Problem. The emergency stop relay of a fluorine generator fails undetected at a constant rate λ. After each time T in service it is bypassed for a proof test of duration d, while the generator keeps running. Find the mean unavailability U, its limiting forms and the best T.

Premises. Failures are revealed by tests alone. Each test finds any failure and leaves the relay as new, with repair included in d. The interval T excludes the test, so a cycle lasts T + d. U is the long-run fraction of time in which the relay is failed or bypassed, and A = 1 − U.

1. Dimensional analysis

The three quantities λ, T and d involve one dimension, time, and so form two independent groups:

x = λT, ε = λd.

Their ratio is y = ε/x = d/T. The optimal interval must have the form T* = f(ε)/λ, and the minimum U* depends on ε alone. Dimensions do not fix f.

2. Mean unavailability

The relay survives to time t after a test with probability e^(−λt). Integration from 0 to T gives a mean working time per cycle of (1 − e^(−x))/λ. Dividing by T + d,

A = (1 − e^(−x))/(x + ε) = g(x)/(1 + y), (1)

where g(x) = (1 − e^(−x))/x = 1 − x/2 + x²/6 − …

3. Regimes and crossovers

Expand each factor of (1) with the other held fixed.

Rare failures, x ≪ 1: U = (y + x/2)/(1 + y) + O(x²). As λ → 0, the bypassed fraction d/(T + d) remains.

Frequent failures, x ≫ 1: A ≈ 1/[λ(T + d)], with relative correction −e^(−x). The relay works for one mean lifetime per cycle.

Short tests, y ≪ 1: U = 1 − g + gy + O(y²).

Long tests, y ≫ 1: A = g(T/d)(1 − T/d + …).

When x and y are both small, multiplying the two series gives

U = x/2 + y − x²/6 − xy/2 − y² + third-order terms. (2)

The asymptotes 1 and 1/y of the factor 1/(1 + y) cross at T = d. The asymptotes 1 and 1/x of g cross at T = 1/λ. For ε ≪ 1 these crossovers enclose the range d ≪ T ≪ 1/λ, in which (2) reduces to

U₀ = λT/2 + d/T. (3)

4. Leading-order optimum

Define T₀ = √(2d/λ), s = √(2λd) and r = T/T₀. Then

U₀ = (s/2)(r + 1/r) = s + s(r − 1)²/(2r).

The minimum is √(2λd), reached at T = √(2d/λ). There the two terms of (3) are equal: bypass dominates at shorter intervals and hidden failure at longer ones. At T₀, x = s and y = s/2, so the single condition s ≪ 1 makes both small.

Missing T₀ by a factor of 2 either way raises U₀ by one quarter. Halving the minimum requires dividing λd by 4.

5. Optimum for any ε

Differentiating (1),

∂A/∂x = e^(−x)(1 + x + ε − e^x)/(x + ε)².

The bracket in the numerator starts at ε > 0 and decreases without bound, so A has a single maximum. Its position x* = λT* and, by substitution in (1), the minimum of U obey

e^(x*) = 1 + x* + ε, U* = 1 − e^(−x*). (4)

Small ε. The first equation reads x*²/2 + x*³/6 + … = s²/2. Inserting x* = s + as² + …, the s³ terms give a + 1/6 = 0. Hence

T* = √(2d/λ) − d/3 + O(sd),
U* = √(2λd) − 4λd/3 + O(s³). (5)

Large ε. Write x* = ln ε + ln[1 + (1 + x*)/ε] and iterate once:

x* ≈ ln ε + (1 + ln ε)/ε,
1 − U* = 1/(1 + ε + x*) ≈ (1/ε)[1 − (1 + ln ε)/ε].

Thus f passes from √(2ε) to ln ε. Defining the crossover by U* = 1/2 gives x* = ln 2 and ε = 1 − ln 2 = 0.307.

6. Meeting a target

By (4), x* and U* increase with ε. Setting U* equal to a target Uₜ < 1 gives the condition for reaching it:

λd ≤ Uₜ/(1 − Uₜ) + ln(1 − Uₜ) = Uₜ²/2 + 2Uₜ³/3 + … (6)

Where (3) applies, the admissible intervals lie between

T± = [Uₜ ± √(Uₜ² − 2λd)]/λ.

7. Numbers

Take a model relay with assumed values λ = 5 × 10⁻⁷ per hour and d = 0.5 h. Then ε = 2.50 × 10⁻⁷, T₀ = 1414.21 h and s = 7.0711 × 10⁻⁴.

Solving (4) numerically gives T* = 1414.05 h and U* = 7.0677 × 10⁻⁴. These lie below the leading-order values by 0.167 h and 3.33 × 10⁻⁷, matching d/3 and 4λd/3 in (5).

The plot below shows the exact U from (1) and the approximation U₀ from (3) against T on logarithmic axes, for λ = 5 × 10⁻⁷ per hour and d = 0.5 h. For d ≪ T ≪ 1/λ the curves coincide, falling as d/T through bypass and rising as λT/2 through hidden failure on either side of the minimum at T* = 1414 h. They part near the crossovers T = d and T = 1/λ, beyond which U levels off toward 1 while U₀ grows without bound.

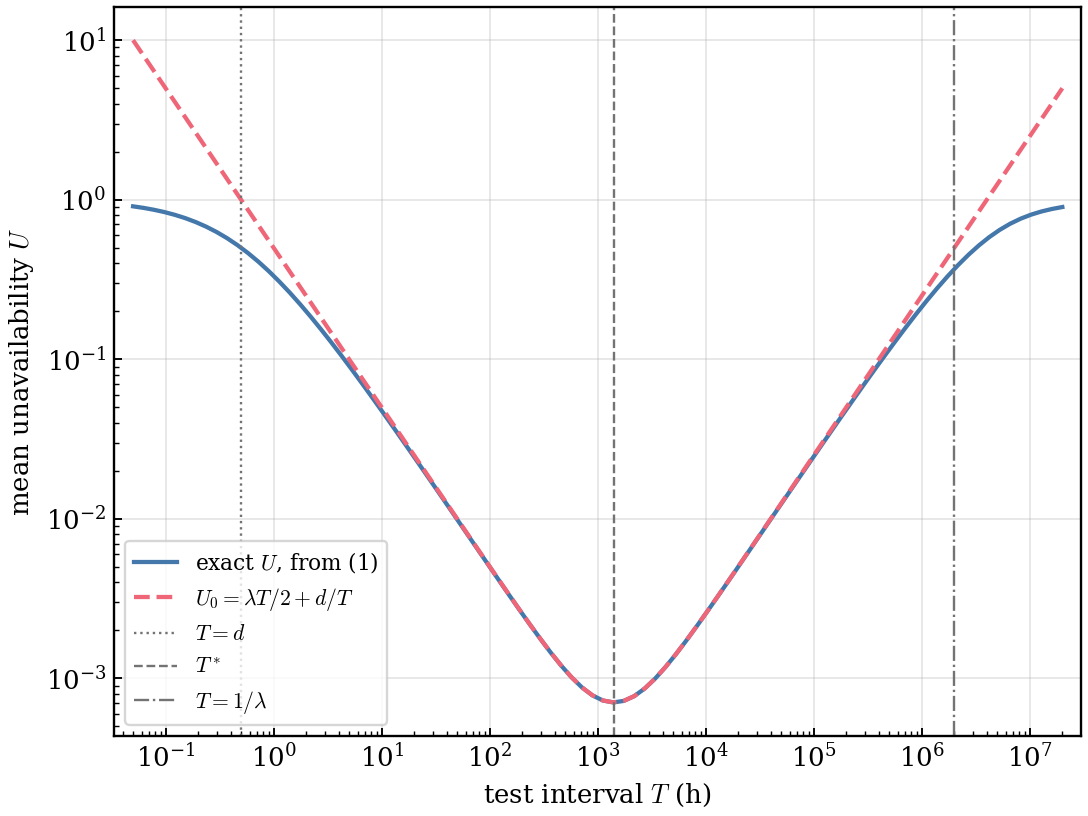

Three trial intervals give:

T = 168 h: U = 0.003009, U₀ = 0.003018
T = 720 h: U = 8.738 × 10⁻⁴, U₀ = 8.744 × 10⁻⁴
T = 8760 h: U = 0.002244, U₀ = 0.002247

For a target Uₜ = 0.001, the limits T± are 586 h and 3414 h; equation (1) gives 585 h and 3417 h. The second trial interval meets the target. The first misses it mainly through bypass, the third mainly through hidden failure. By (6), no interval meets it if d exceeds 1.00 h.

8. Generator stopped during tests

If the generator is instead stopped for each test, the unprotected fraction of its running time is 1 − g(x). Since g is the mean of e^(−xv) over 0 ≤ v ≤ 1, this fraction rises monotonically from zero with T. There is then no minimum at positive T: the optimum (4) arises from running the generator while its relay is bypassed.